# Subband densities and separation from two Shubnikov–de Haas frequencies

## Statement

Non-interacting electrons occupy two subbands $E_i+\hbar^2k^2/2m$ ($i=0,1$) with equal in-plane mass $m$, one valley and two unsplit spin states. The field $B$ is perpendicular to the plane. The edges and the chemical potential, $E_0<E_1<\mu$, are independent of $B$. The resistance oscillation is taken to be linear in the thermally averaged density of states at $\mu$.

Its frequencies $f_0>f_1$ in $1/B$ then give the zero-field, zero-temperature densities of the unbroadened subbands, and their separation:

$$n_i=\frac{2ef_i}{h},\qquad \Delta=E_1-E_0=\frac{\hbar e\,(f_0-f_1)}{m}.$$

Define $\varepsilon_i=\hbar ef_i/m$, $r=f_1/f_0$, $n=n_0+n_1$, $g=m/\pi\hbar^2$ and $n_c=g\Delta$. For temperature $T$ and quantum lifetime $\tau$, the damping factors $R_T$ and $R_q$ have the field scales

$$B_T=\frac{2\pi^2mk_BT}{\hbar e},\qquad B_q=\frac{\pi m}{e\tau}.$$

If the bands are made nonparabolic with energy scale $E_g$, the same frequencies give a separation $\Delta'$. The limits are:

| Parameter | Quantity | Small parameter | Large parameter | Crossover |
|---|---|---|---|---|
| $x=n/n_c-1$ | $r$ | $x/2-x^2/4$ | $1-2/x$ | $x=2$ |
| $\theta=k_BT/\varepsilon_1$ | $n_1(T)/n_1$ | $1+\theta\exp(-1/\theta)$ | $\theta\ln2+1/2$ | $\theta=1/\ln2$ |
| $X=B_T/B$ | $R_T$ | $1-X^2/6$ | $2X\exp(-X)[1+\exp(-2X)]$ | $X=1$ |
| $Y=B_q/B$ | $R_q$ | $1-Y$ | $\exp(-Y)$ | $Y=1$ |
| $a=\varepsilon_0/E_g$ | $\Delta'/\Delta$ | $1-a(1+r)$ | $\dfrac{1-1/(8a\sqrt r)}{\sqrt a\,(1+\sqrt r)}$ | $a=1/4$ and $1/(4r)$ |

## Dimensional analysis

The quantities $e$, $\hbar$, $m$ and $f_0$ are dimensionally independent. They form one inverse area, $ef_0/\hbar$, and one energy, $\hbar ef_0/m$, each of which may be multiplied by a function of $r$. At given frequencies the densities are therefore independent of $m$, and $\Delta\propto1/m$.

## Proof

The Landau levels $E_i+\hbar\omega_c(l+\tfrac12)$, with $\omega_c=eB/m$ and $l=0,1,\dots$, each hold $2eB/h$ electrons per area. They cross $\mu$ at

$$\frac1{B_l}=\frac{\hbar e\,(l+\tfrac12)}{m(\mu-E_i)}.$$

The spacing in $1/B$ is $1/f_i$, so $\mu-E_i=\varepsilon_i$. Subtraction gives $\Delta=\varepsilon_0-\varepsilon_1$. The Fermi circle has $k_i^2=2m\varepsilon_i/\hbar^2=2ef_i/\hbar$ and holds $n_i=k_i^2/2\pi=g\varepsilon_i=2ef_i/h$.

## Derivation of the limits

**Filling.** Hold $\Delta$ fixed. Since $n_0-n_1=n_c$, the upper subband fills for $n>n_c$, with $n_1=(n-n_c)/2$. Hence

$$r=\frac{x}{2+x}.$$

Expansion in $x$ and $1/x$ gives the first row. The leading terms, $x/2$ and $1$, meet at $n=3n_c$.

**Temperature.** Integrating $g$ times the Fermi function at fixed $\mu$ gives

$$\frac{n_1(T)}{n_1}=\theta\ln[1+\exp(1/\theta)]=1+\theta\ln[1+\exp(-1/\theta)].$$

The last form gives the small-$\theta$ limit, and the middle form the large-$\theta$ limit. The leading terms, $1$ and $\theta\ln2$, meet at $T_\times=\varepsilon_1/(k_B\ln2)$.

**Field and lifetime.** Give each level a Lorentzian half-width $\hbar/2\tau$. Extending the ladder to negative $l$ adds levels that do not cross $\mu$. Poisson summation then gives the first harmonic of the density of states:

$$\frac{\delta g_i}{g}=-A\cos\frac{2\pi f_i}{B},\qquad A=2R_TR_q,$$

$$R_T=\frac{X}{\sinh X},\qquad R_q=\exp(-Y).$$

These factors are the Fourier transforms, at $2\pi/\hbar\omega_c$, of the negative energy derivative of the Fermi function and of the Lorentzian. Taylor expansion gives their high-field limits, and $R_T=2X\exp(-X)/[1-\exp(-2X)]$ gives the low-field limit. The crossovers are placed where the exponents reach one.

The amplitude $A$ rises with $B$, so a detection threshold $A=\eta$ fixes a lowest field $B_{\min}$. The upper subband has its last two crossings at $2f_1/3$ and $2f_1$. Observing one full period between crossings therefore requires

$$f_1>\tfrac32B_{\min},\qquad\text{that is,}\qquad n_1>\frac{3eB_{\min}}{h}.$$

**Nonparabolicity.** Let the kinetic energy $K$ above each edge obey $K(1+K/E_g)=\hbar^2k^2/2m$. Onsager's semiclassical rule $f_i=\hbar k_i^2/2e$ leaves $n_i=2ef_i/h$ unchanged. Solving the quadratic gives $K_i=E_g(s_i-1)/2$ with $s_i=\sqrt{1+4\varepsilon_i/E_g}$, so

$$\Delta'=K_0-K_1=\frac{2\Delta}{s_0+s_1}.$$

The cyclotron masses are $\hbar^2k/(dK/dk)=ms_i$, so the separation formula holds with their arithmetic mean in place of $m$. Expanding the roots for $a\ll1$ and for $ar\gg1$ gives the last row. The crossovers lie at $4\varepsilon_i=E_g$.

How far does nonparabolicity lower the separation inferred from the same two frequencies? The plot shows $\Delta'/\Delta$ against $a$ at fixed $r$ = 0.080: the ratio leaves the parabolic value 1, bends downward around $a=1/4$, and approaches the leading term $1/[\sqrt a\,(1+\sqrt r)]$ from below beyond $a=1/(4r)$. The model channel treated below, at $a$ = 0.0421, lies before both crossovers, and its separation is lowered by 4.2%.

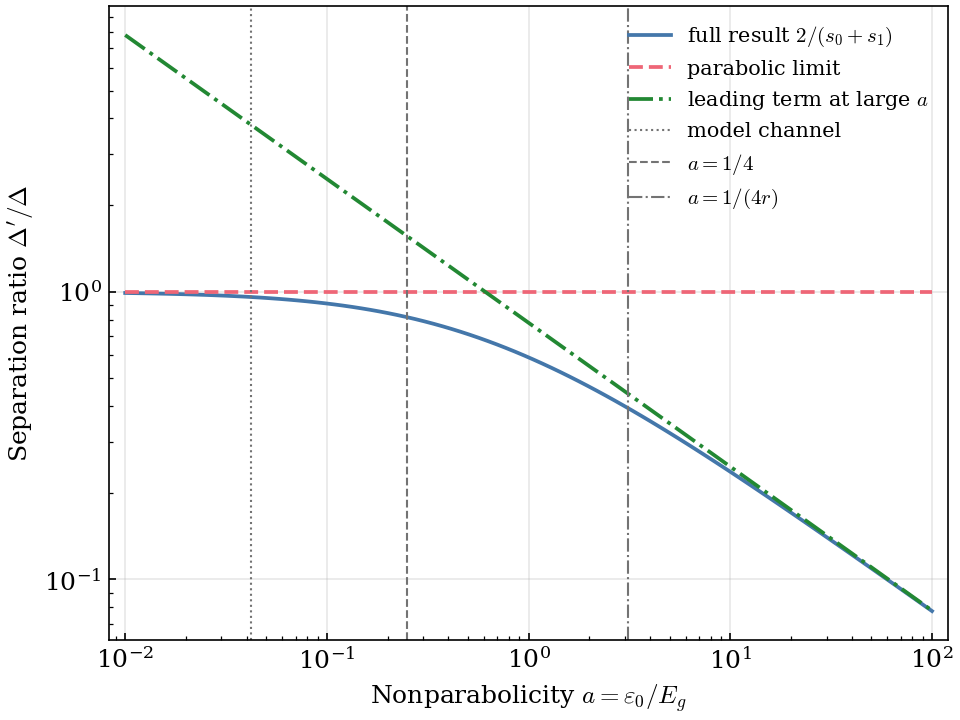

## Numbers for a model AlGaN/GaN channel

Take illustrative readings $f_0$ = 250 T and $f_1$ = 20 T at 2 K. Assume $m$ = 0.2 $m_e$, $\tau$ = 0.5 ps and $\eta$ = 0.01; results that depend on these belong to the model.

- **Densities.** $n_0$ = 1.21 × 10¹³ cm⁻² and $n_1$ = 9.67 × 10¹¹ cm⁻². The upper subband holds 7.41% of the electrons.
- **Separation.** $\varepsilon_0$ = 145 meV and $\varepsilon_1$ = 11.6 meV give $\Delta$ = 133 meV.
- **Filling.** $n_c$ = 1.11 × 10¹³ cm⁻² and $x$ = 0.174, on the weak-filling side of the crossover.
- **Temperature.** $\theta$ = 0.0149, on the degenerate side of $T_\times$ = 194 K.
- **Field.** $B_T$ = 5.88 T and $B_q$ = 7.14 T give $B_{\min}$ = 1.82 T. One full period requires $n_1$ above 1.32 × 10¹¹ cm⁻², which the channel satisfies.
- **Nonparabolicity.** Identify the model's $E_g$ with the GaN band gap, 3.44 eV (compiled room-temperature value, Wing 2021). Then $a$ = 0.0421, below both crossovers, and $\Delta'$ = 127.5 meV. The first-order expansion gives 127.1 meV.